Van Vleck exchange splitting of a core s level, with Mn 3s in La₁₋ₓSrₓMnO₃

Result

An ion has a filled core shell ns and an open shell n′l whose electrons have total spin S ≥ 1/2. Removing one ns electron leaves the ion with total spin S + 1/2 or S − 1/2. The two photoemission lines are separated by

  ΔE = (2S + 1) Gˡ(ns,n′l) / (2l + 1).

The high-spin line (S + 1/2) has the lower binding energy, and the intensity ratio is

  I(S + 1/2) / I(S − 1/2) = (S + 1) / S.

For a 3s hole and an open 3d shell the separation is (2S + 1) G²(3s,3d) / 5. The upper index of G is a multipole order, not a power.

1. Premises and conventions

P1. The occupations are fixed. The ion has n electrons in the n′l shell before and after ionisation, and two, then one, in the ns shell. Mixing with other configurations, including charge transfer from neighbouring ions, is left out.

P2. The orbitals are frozen: ionisation does not change them. The core orbital is φ_c = R_c(r) Y₀₀, and the valence orbitals are φ_m = R_v(r) Y_lm with one real radial function R_v for all m. All other shells are closed.

P3. Spin–orbit coupling is left out, and no magnetic field acts on the spins. A crystal field may act on the valence electrons.

P4. The photoelectron leaves suddenly and does not interact with the ion afterwards. Its dipole matrix element is independent of spin and has the same value for both lines. The detector accepts both photoelectron spins.

Spin operators are in units of ħ, e is the positive elementary charge, and w = e²/(4πε₀r₁₂) is the Coulomb repulsion. The operators c_σ and v_mσ remove a core and a valence electron of spin σ. The core spin is s, the spin of the open shell is S, and the total spin is T = s + S. The same letters without an operator meaning denote quantum numbers. Binding energy is the energy of the ion after emission minus its energy before.

2. Which Coulomb terms couple core and valence

With p_iσ standing for either kind of operator, the repulsion is

  V = ½ Σ ⟨ij|w|kl⟩ p†_iσ p†_jσ′ p_lσ′ p_kσ,
  ⟨ij|w|kl⟩ = ∫∫ φ_i*(1) φ_j*(2) w φ_k(1) φ_l(2) d³r₁ d³r₂.

By P1, a term between core and valence must return as many core electrons as it removes. Two types remain.

Direct term: one electron stays in the core and the other stays in the valence shell. The two equivalent labellings of the electrons cancel the factor ½, giving

  V_dir = Σ J_mm′ c†_σ c_σ v†_mσ′ v_m′σ′,  J_mm′ = ⟨c m|w|c m′⟩.

Exchange term: the two electrons trade shells. Again the factor ½ cancels, giving

  V_ex = Σ K_mm′ c†_σ v†_mσ′ c_σ′ v_m′σ,  K_mm′ = ⟨c m|w|m′ c⟩.

Moving c_σ′ to the left past v†_mσ′ changes the sign, because the two operators anticommute:

  V_ex = −Σ K_mm′ c†_σ c_σ′ v†_mσ′ v_m′σ.

3. The angular integrals

The multipole expansion of the repulsion is

  1/r₁₂ = Σ_kq [4π/(2k + 1)] (r_<ᵏ / r_>ᵏ⁺¹) Y_kq*(1) Y_kq(2),

where r_< and r_> are the smaller and the larger of r₁ and r₂.

In J_mm′, electron 1 carries the spherical density |φ_c|². Its angular integral vanishes unless k = 0. The integral over electron 2 is then the overlap of Y_lm and Y_lm′, so

  J_mm′ = F⁰ δ_mm′,

where F⁰ is the radial integral for k = 0.

In K_mm′, electron 1 contributes

  ∫ Y₀₀* Y_lm′ Y_kq* dΩ = δ_kl δ_qm′ / √(4π),

because Y₀₀ = 1/√(4π). Electron 2 contributes

  ∫ Y_lm* Y₀₀ Y_kq dΩ = δ_kl δ_qm / √(4π).

The product of these factors with 4π/(2l + 1) is δ_mm′/(2l + 1). Hence

  K_mm′ = K δ_mm′,  K = Gˡ / (2l + 1),
  Gˡ = (e²/4πε₀) ∫∫ R_c(r₁)R_v(r₁) (r_<ˡ / r_>ˡ⁺¹) R_c(r₂)R_v(r₂) r₁² r₂² dr₁ dr₂.

Every valence orbital therefore has the same exchange integral with the core orbital. This is where the spherical shape of the core orbital enters, and it is why the orbital state of the open shell will drop out of the splitting.

4. The sign of K

Let ρ = φ_c* φ_m. Setting m′ = m in the exchange integral gives

  K = ∫∫ ρ(1) w ρ*(2) d³r₁ d³r₂.

The Fourier transform of the Coulomb repulsion is e²/(ε₀q²). With ρ̃(q) the transform of ρ, the integral becomes

  K = ∫ [e²/(ε₀q²)] |ρ̃(q)|² d³q / (2π)³.

The integrand is nowhere negative, and ρ̃ does not vanish identically because R_cR_v does not. Therefore K > 0, and with it Gˡ > 0.

5. Exchange written with spins

For one orbital m, write out the sum over the two spin labels:

  Σ_σσ′ c†_σ c_σ′ v†_mσ′ v_mσ
  = c†_↑c_↑ v†_m↑v_m↑ + c†_↓c_↓ v†_m↓v_m↓ + c†_↑c_↓ v†_m↓v_m↑ + c†_↓c_↑ v†_m↑v_m↓.

The first two terms equal ½ N_c N_m + 2(s_z S_m,z), where N_c and N_m are number operators. The last two are s₊S_m,− + s₋S_m,+. Since 2(s·S_m) = 2(s_z S_m,z) + s₊S_m,− + s₋S_m,+, the whole sum is

  ½ N_c N_m + 2(s·S_m).

Summing over m replaces N_m by n and S_m by the spin S of the whole shell:

  V_ex = −K [½ N_c n + 2(s·S)].

The direct term is V_dir = F⁰ N_c n.

6. Energies before and after ionisation

Let H_v contain the kinetic energy of the valence electrons, their attraction to the nucleus, the potential of the other closed shells, the crystal field and the mutual repulsion of the valence electrons. By P3 it does not act on spin, so its eigenstates can be chosen with definite S and M, where M is the eigenvalue of S_z. Let Φ be the initial valence state, with energy E_v and spin S.

Let ε_c be the energy of one core electron in the field of the nucleus, the other closed shells and the surroundings. Let U_c be the repulsion within the core pair. Before ionisation N_c = 2 and the core spin is zero, so

  E_i = 2ε_c + U_c + E_v + 2(nF⁰) − nK.

Core and valence are coupled here by constants, which is why Φ can be taken as an eigenstate of H_v alone.

After ionisation N_c = 1, and the Hamiltonian is

  H_f = ε_c + H_v + nF⁰ − ½nK − 2(s·S)K.

The last term acts on spins. It turns the spin direction of Φ but leaves its orbital form and its value of S unchanged. It commutes with H_v, S² and T². The final states reached from Φ are thus labelled by T alone, apart from the direction of the total spin.

From T² = s² + S² + 2(s·S) follows

  s·S = ½ [T(T + 1) − S(S + 1) − ¾].

This gives

  T = S + 1/2:  s·S = S/2,
  T = S − 1/2:  s·S = −(S + 1)/2.

Subtracting E_i from the final energies removes E_v. The binding energies are

  E_B(S + 1/2) = E₀ − K S,
  E_B(S − 1/2) = E₀ + K (S + 1),
  E₀ = −ε_c − U_c − nF⁰ + ½nK.

Their difference is

  ΔE = E_B(S − 1/2) − E_B(S + 1/2) = (2S + 1) K = (2S + 1) Gˡ / (2l + 1).

Since K > 0, the high-spin line lies at the lower binding energy. A crystal field changes E_v and may select a different S, but for given S and Gˡ it leaves ΔE unchanged.

7. Why counting parallel spins gives a different number

Consider a shell with n = 2S singly occupied orbitals and all valence spins up. If the remaining core spin is also up, this single determinant has T = S + 1/2. Its exchange energy is −nK = −2SK, one K for each parallel pair.

If the core spin is down, there are no parallel pairs between core and valence, and the expectation value of the exchange energy is zero. The two determinants therefore differ by 2SK, which is K less than ΔE.

The second determinant is not an eigenstate, because s₊S₋ flips the core spin up and lowers the valence spin. It contains T = S + 1/2 with weight 1/(2S + 1) and T = S − 1/2 with weight 2S/(2S + 1). The exchange energies of these two states are −2SK and +K, so the weighted mean is

  [−2SK + 2SK] / (2S + 1) = 0,

as the count of pairs requires. The separation of the spectral lines is the difference of eigenvalues, (2S + 1)K.

8. Intensities

Emission of a photoelectron with spin σ removes c_σ from the closed core pair. Up to a sign, the core is left with the opposite spin, while the valence state remains |S,M⟩. The two photoelectron spins are distinguishable final states, so their probabilities add.

The operators that select the two values of T are

  P_high = [S + 1 + 2(s·S)] / (2S + 1),
  P_low = [S − 2(s·S)] / (2S + 1).

Inserting 2(s·S) = S gives 1 and 0, and inserting 2(s·S) = −(S + 1) gives 0 and 1, as required of projectors.

The intensity of a line is the sum, over both remaining core spins, of the expectation value of its projector. The expectation values of s for spin up and spin down cancel, so the term s·S drops out. The constants are counted twice:

  I_high ∝ 2(S + 1) / (2S + 1),
  I_low ∝ 2S / (2S + 1).

The common factor is the same by P4, hence

  I_high / I_low = (S + 1) / S.

M does not appear, so the ratio holds under these premises for aligned as well as for disordered valence spins. It also equals the ratio of the multiplicities, (2S + 2)/(2S).

The intensity-weighted mean of the two binding energies follows as

  [(S + 1)(E₀ − KS) + S(E₀ + KS + K)] / (2S + 1) = E₀.

Exchange thus moves the high-spin line down by KS and the low-spin line up by K(S + 1) about their weighted mean.

9. Mn 3s across La₁₋ₓSrₓMnO₃

Assign the formal charges La³⁺, Sr²⁺ and O²⁻. If the mean charge of Mn is q, neutrality requires

  3(1 − x) + 2x + q − 6 = 0,  so q = 3 + x.

The model represents this as a fraction 1 − x of Mn³⁺ ions and a fraction x of Mn⁴⁺ ions. They are assumed to be 3d⁴ with S = 2 and 3d³ with S = 3/2, and to share one value of G²(3s,3d). With l = 2 the result gives

  Mn³⁺: ΔE = G²,  I_high / I_low = 3/2,
  Mn⁴⁺: ΔE = (4/5) G²,  I_high / I_low = 5/3.

Averaging the splitting over the Mn ions gives

  ⟨ΔE⟩ = (1 − x) G² + x (4/5) G² = (1 − x/5) G².

The mean splitting falls linearly with x because each added Mn⁴⁺ ion has half a unit less spin.

If every Mn ion contributes the same total 3s intensity, the fractions in the high-spin lines are 3/5 for Mn³⁺ and 5/8 for Mn⁴⁺. The summed intensities then have the ratio

  I_high / I_low = [(1 − x) 3/5 + x 5/8] / [(1 − x) 2/5 + x 3/8] = (3 + x/8) / (2 − x/8).

Numerical illustration

Take x = 0.3 and an assumed effective exchange integral G²(3s,3d) = 5.5 eV. The exchange integral per orbital is K = G²/5 = 1.10 eV.

For a Mn³⁺ ion the high-spin line lies 2.20 eV below the weighted mean E₀ of its two lines, and the low-spin line lies 3.30 eV above it. The splitting is 5.50 eV.

For a Mn⁴⁺ ion the corresponding shifts are 1.65 eV down and 2.75 eV up, with a splitting of 4.40 eV.

The two lines of Mn⁴⁺ lie closer together than those of Mn³⁺. The curves show the 3s spectrum of one ion of each kind against the binding energy measured from that ion's own E₀, for G²(3s,3d) = 5.5 eV, equal total intensities and an assumed Gaussian broadening with a standard deviation of 0.5 eV. In both spectra the high-spin line, on the side of lower binding energy, is the stronger one and lies nearer to E₀.

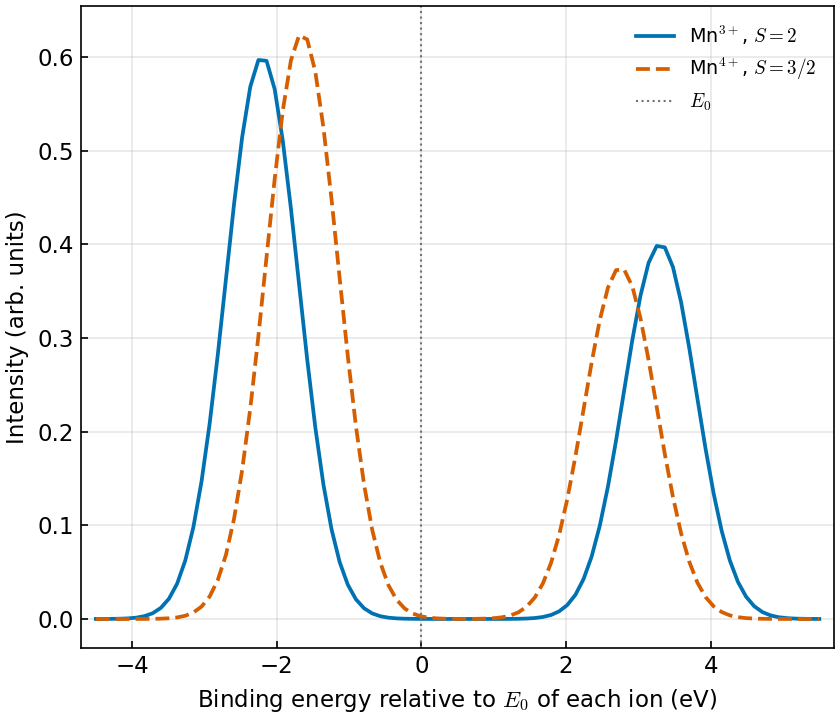

The mean splitting at this composition is

  ⟨ΔE⟩ = (1 − x/5) G² = 5.17 eV,

and the summed high-spin to low-spin intensity ratio is 1.55. Between x = 0 and x = 1 the mean splitting of the model falls by 1.10 eV, which equals K.